Third-spin-assisted recoupling under magic-angle spinning

Two like spins S₁ and S₂ and a proton I, all of spin 1/2, sit in a rotor that turns at the angular frequency ω_r. The rotor axis makes the magic angle θ_m with the static field, cos θ_m = 1/√3. Continuous resonant fields lock both S spins with the nutation frequency ω_S and the proton with ω_H.

We work in the doubly rotating frame with high-field dipolar couplings and write Hamiltonians in angular-frequency units. The spin axes are named so that z is the lock axis and x lies along the static field; S⁺ = Sx + iSy, S⁻ is its adjoint, and h.c. means Hermitian conjugate. The model has no chemical shifts, scalar couplings or relaxation:

H(t) = H₀ + V + V₁₂,
H₀ = ω_S(S₁z + S₂z) + ω_H Iz,
V = d₁(t) 2S₁xIx + d₂(t) 2S₂xIx,
V₁₂ = d₁₂(t)(3S₁xS₂x − S₁·S₂).

Each coupling has the form d(t) = b(3cos²θ − 1)/2, where θ is the angle between the internuclear vector and the static field. For nuclei with gyromagnetic ratios γ and γ′ at a distance r, b = −μ₀γγ′ħ/(4πr³).

Two premises fix the range of validity. First, none of the five frequencies ω_S ± ω_H, 2ω_S and 3ω_S ± ω_H is an integer multiple of ω_r, zero included. Second, the couplings are weak: each oscillating term, of first or second order, is small against the frequency at which it oscillates.

At each "Predict", write down an answer before reading on.

Problem 1. What spinning does to a coupling

An internuclear vector has the polar angle β and the azimuth φ in the rotor frame. Find the Fourier coefficients of d(t).

Solution. With ψ = ω_r t + φ and a suitable origin of the azimuth,

cos θ = cos θ_m cos β + sin θ_m sin β cos ψ.

Predict: which harmonics of ω_r appear on squaring, and does a constant remain?

Insert cos²θ_m = 1/3 and cos²ψ = (1 + cos 2ψ)/2. The constant part of (3cos²θ − 1)/2 is (cos²β + sin²β − 1)/2 = 0, which leaves

d(t) = b[(1/√2) sin 2β cos ψ + (1/2) sin²β cos 2ψ].

Hence d(t) = Σₙ dₙ exp(inω_r t), where n runs over ±1 and ±2, as it does in all sums over n below. The coefficients are

dₙ = b sin 2β exp(inφ)/(2√2) for n = ±1,
dₙ = b sin²β exp(inφ)/4 for n = ±2.   (1)

They obey d₋ₙ = dₙ*. We write dⱼ,ₙ for those of the coupling between Sⱼ and the proton.

Problem 2. The frequencies of the S–H couplings

Transform V to the interaction frame of H₀, Ṽ = exp(iH₀t) V exp(−iH₀t), and find its time average. Set V₁₂ aside until Problem 5.

Solution. Write 2SⱼxIx = (1/2)(Sⱼ⁺ + Sⱼ⁻)(I⁺ + I⁻). The transformation multiplies Sⱼ⁺ by exp(iω_S t) and I⁺ by exp(iω_H t).

Predict: do the couplings of S₁ and S₂ oscillate at different frequencies or at the same ones?

At the same ones, because both spins feel the same lock and the same rotation. They can therefore be collected with the definitions

Bₙ = d₁,ₙS₁⁺ + d₂,ₙS₂⁺,   uₙ = ω_S + nω_r,

which give

Ṽ = (1/2) Σₙ {BₙI⁺ exp[i(uₙ + ω_H)t] + BₙI⁻ exp[i(uₙ − ω_H)t]} + h.c.   (2)

A term is static when uₙ ± ω_H = 0, the Hartmann–Hahn condition under spinning. The first premise excludes this, so the first-order average vanishes.

Problem 3. A rule for the second order

Find the effective Hamiltonian of Ṽ = A exp(iνt) + A† exp(−iνt) to second order in the operator A.

Solution. Write the state as exp(−iK(t)) acting on a new state, with K Hermitian and K′ = dK/dt. The new state evolves under

Ṽ − K′ + i[K, Ṽ] − (i/2)[K, K′] + terms of third order.

Predict: which K removes the first order?

It must satisfy K′ = Ṽ, so take K = [A exp(iνt) − A† exp(−iνt)]/(iν). What remains is (i/2)[K, Ṽ], or

H_eff = [A, A†]/ν.   (3)

Since K is of order A/ν, the old and new states coincide at leading order.

When Ṽ has several terms, each contributes a commutator of the form (3). There are also mixed commutators, which oscillate at sums and differences of the frequencies. If such a frequency is not zero, a second-order addition to K removes the term, and it does not enter H_eff at this order.

Problem 4. Cross terms and auto-cross terms

Apply (3) to (2) and sort the result by spin operators.

Solution. Begin with the mixed commutators. Those containing I⁺ twice or I⁻ twice vanish, because the square of either operator is zero for spin 1/2. Those that pair Bₙ with Bₘ† for m ≠ n oscillate at (n − m)ω_r. Those that pair BₙI⁺ with BₘI⁻ oscillate at 2ω_S + (n + m)ω_r, which the first premise keeps away from zero. None of them contributes.

For the remaining commutators use I⁺I⁻ = 1/2 + Iz and I⁻I⁺ = 1/2 − Iz. With braces for the anticommutator,

[BₙI⁺, Bₙ†I⁻] = (1/2)[Bₙ, Bₙ†] + {Bₙ, Bₙ†}Iz,
[BₙI⁻, Bₙ†I⁺] = (1/2)[Bₙ, Bₙ†] − {Bₙ, Bₙ†}Iz.

Predict: is it the commutator or the anticommutator of Bₙ and Bₙ† that links S₁ to S₂?

It is the anticommutator. Operators of different spins commute, so their products cancel in the commutator and add in the anticommutator:

[Bₙ, Bₙ†] = 2|d₁,ₙ|²S₁z + 2|d₂,ₙ|²S₂z,
{Bₙ, Bₙ†} = |d₁,ₙ|² + |d₂,ₙ|² + 2(d₁,ₙd₂,₋ₙS₁⁺S₂⁻ + h.c.).

The prefactor 1/2 in (2) supplies a factor 1/4, and the denominators combine as

1/(uₙ + ω_H) + 1/(uₙ − ω_H) = 2uₙ/(uₙ² − ω_H²),
1/(uₙ + ω_H) − 1/(uₙ − ω_H) = −2ω_H/(uₙ² − ω_H²).

The first line multiplies the commutator and the second the anticommutator. The result is

H_eff = 2Iz(ω_T S₁⁺S₂⁻ + ω_T* S₁⁻S₂⁺) + δ₁S₁z + δ₂S₂z + δ_H Iz,   (4)

ω_T = −(1/2) Σₙ d₁,ₙd₂,₋ₙ ω_H/(uₙ² − ω_H²),   (5)

δⱼ = (1/2) Σₙ |dⱼ,ₙ|² uₙ/(uₙ² − ω_H²),   (6)

δ_H = −(1/2) Σₙ (|d₁,ₙ|² + |d₂,ₙ|²) ω_H/(uₙ² − ω_H²).

The cross term of the two S–H couplings gives ω_T, the third-spin-assisted flip-flop of S₁ and S₂. The auto-cross terms, in which a coupling is paired with itself, give the fields δ₁, δ₂ and δ_H along the lock axis.

Problem 5. The direct coupling

Restore V₁₂. Does it change ω_T or the difference δ₁ − δ₂ through second order?

Solution. With Q = 3S₁zS₂z − S₁·S₂,

V₁₂ = d₁₂(t)[−Q/2 + (3/4)(S₁⁺S₂⁺ + S₁⁻S₂⁻)].

In the interaction frame the Q part oscillates at nω_r and the double-quantum part at ±(2ω_S + nω_r). Neither is static.

Predict: when could a cross term between V₁₂ and V be static?

One of these frequencies would have to equal ±(uₘ ± ω_H). That requires ω_S ± ω_H or 3ω_S ± ω_H to be a multiple of ω_r, which the first premise excludes.

The terms of V₁₂ with itself remain. Q commutes with itself and with S₁⁺S₂⁺ and S₁⁻S₂⁻, while [S₁⁺S₂⁺, S₁⁻S₂⁻] = S₁z + S₂z. By (3), the direct coupling adds the same amount to δ₁ and δ₂. Through second order, ω_T and δ₁ − δ₂ are independent of the S₁–S₂ coupling.

Problem 6. Transfer and detuning

Initially S₁ is polarised along its lock, while S₂ and the proton are unpolarised. Find ⟨S₂z⟩ at the time t.

Solution. H_eff conserves Iz and S₁z + S₂z, and the passage to the interaction frame leaves each Sⱼz unchanged. The S states ↑↑ and ↓↓ keep their populations. For a proton state with Iz = m = ±1/2, the states ↑↓ and ↓↑ form a two-level system. Apart from the constant mδ_H, its matrix M has

M₁₁ = −M₂₂ = Δ/2,   M₁₂ = M₂₁* = 2mω_T,   where Δ = δ₁ − δ₂.

Predict: the two proton states give opposite signs of M₁₂. Do their contributions to the transfer cancel?

They do not. The square of M is Ω²/4 times the unit matrix, with Ω = √(4|ω_T|² + Δ²), so

exp(−iMt) = cos(Ωt/2) − (2i/Ω)M sin(Ωt/2).

The flip-flop probability is the squared modulus of the off-diagonal element, and is the same for both values of m:

P(t) = P_max sin²(Ωt/2),   P_max = 4|ω_T|²/(4|ω_T|² + Δ²).   (7)

The difference ⟨S₁z − S₂z⟩ is multiplied by 1 − 2P while the sum stays fixed. Therefore ⟨S₂z⟩(t) = P(t)⟨S₁z⟩(0), with the first maximum at t = π/Ω. The transfer needs no proton polarisation, and it is incomplete when the auto-cross fields on the two S spins differ.

Problem 7. A straight bridge

Put the proton on the line between the S spins, with coupling constants b₁ and b₂. Find ω_T and Δ, and choose locks that reduce the detuning.

Solution. The two S–H vectors are antiparallel and have the same cos²θ, so d₂,ₙ = (b₂/b₁)d₁,ₙ and the azimuth drops out. Insert (1) in (5) and (6), and pair n with −n:

ω_T = −(1/2)b₁b₂(w₁f₁ + w₂f₂),
Δ = (1/2)(b₁² − b₂²)(w₁g₁ + w₂g₂).   (8)

The weights are w₁ = sin²(2β)/8 and w₂ = sin⁴β/16. With Dₙ = (uₙ² − ω_H²)(u₋ₙ² − ω_H²), the lock factors are

fₙ = 2ω_H(ω_S² − ω_H² + n²ω_r²)/Dₙ,
gₙ = 2ω_S(ω_S² − ω_H² − n²ω_r²)/Dₙ.

A centred proton has b₁ = b₂ and gives Δ = 0 at every orientation.

Predict: for an off-centre proton, can one pair of locks remove both g₁ and g₂?

No: gₙ vanishes when ω_S² = ω_H² + n²ω_r², and this cannot hold for n = 1 and n = 2 together. Choose g₁ = 0. If f₁ and f₂ have the same sign, then |w₁f₁ + w₂f₂| ≥ w₂|f₂|, and (7) and (8) give

P_max ≥ 1/(1 + q²),   q = |(b₁² − b₂²)g₂/(2b₁b₂f₂)|.   (9)

This bound holds at every orientation with sin β ≠ 0 and is reached at β = π/2.

Problem 8. A proton between two phosphorus nuclei

As a model of a proton-bridged ³¹P pair in KH₂PO₄, take an isolated straight P–H–P unit with the assumed couplings b₁/2π = −4 kHz and b₂/2π = −3 kHz, and an assumed P–P coupling b₁₂/2π = −0.2 kHz. All results belong to this model. The rotor turns at ω_r/2π = 20 kHz.

Lock A has ω_S/2π = 29 kHz and ω_H/2π = 21 kHz; lock B has the two values exchanged. Compare the transfer at β = π/4, and in a powder after 6 ms.

Solution. For both locks the five frequencies of the first premise lie at least 2.0 kHz from any multiple of the spinning frequency. The smallest |uₙ ± ω_H|/2π is 10 kHz, against at most 0.71 kHz for the amplitudes |dⱼ,ₙ|/2 in (2), likewise divided by 2π. Lock A satisfies ω_S² = ω_H² + ω_r², so g₁ = 0.

Predict: what vanishes when the locks are exchanged?

Lock B satisfies ω_H² = ω_S² + ω_r², so f₁ = 0. The first rotor harmonic now detunes the transfer without driving it. Equations (7) and (8) give, at β = π/4:

Quantity | Lock A | Lock B
ω_r f₁ | −0.952 | 0
ω_r f₂ | −1.22 | −1.01
ω_r g₁ | 0 | 0.952
ω_r g₂ | 1.01 | 1.22
ω_T/2π in Hz | 41.4 | 4.72
Δ/2π in Hz | 2.75 | 24.2
P_max | 0.999 | 0.132
π/Ω in ms | 6.03 | 19.3

Lock B has the weaker flip-flop term and the larger detuning. For lock A, f₁ and f₂ are both negative, so (9) applies: P_max is at least 0.945 for every bridge that does not lie along the rotor axis.

To check Ω without the expansion, use Floquet's theorem. Form the matrix whose block (k, l) is the Fourier coefficient of H(t) of order k − l, with kω_r added on the diagonal. For lock A, β = π/4, φ = 0 and k, l from −4 to 4, the two eigenvalues nearest ω_H/2 are split by 82.4 Hz with the P–P coupling and by 82.2 Hz without it. The second-order result is Ω/2π = 82.9 Hz.

In a powder the bridge directions are uniform on the sphere. Since (8) is independent of φ and symmetric about β = π/2, the mean transfer is the integral of P(t) sin β over β from 0 to π/2. After 6 ms, the fraction of the initial polarisation found on the second ³¹P nucleus is 0.79 with lock A and 0.18 with lock B. The P–P coupling enters neither value: both follow from the two P–H couplings of the bridging proton.

The transferred fraction ⟨S₂z⟩(t)/⟨S₁z⟩(0) is plotted against time for both locks, at β = π/4 and in the powder, with b₁/2π = −4 kHz, b₂/2π = −3 kHz and ω_r/2π = 20 kHz. At β = π/4, lock A transfers almost all the polarisation in 6.03 ms, whereas lock B reaches only 0.132, after 19.3 ms. The powder curves average oscillations whose frequency Ω and height P_max depend on β, and the vertical line marks the comparison at 6 ms.

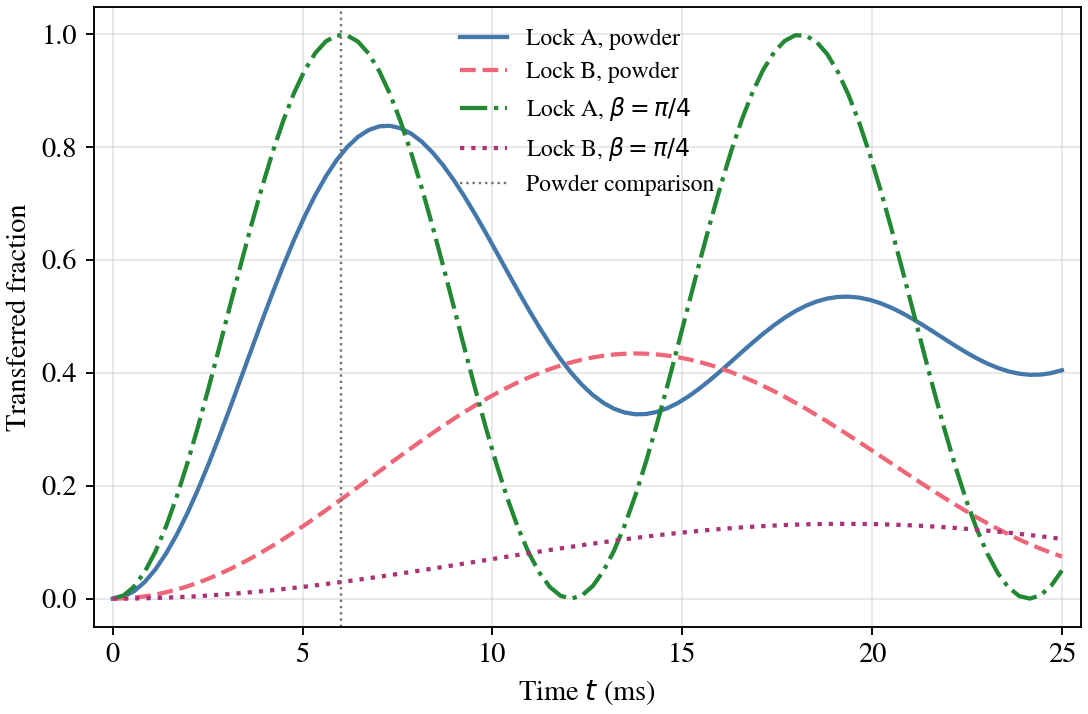

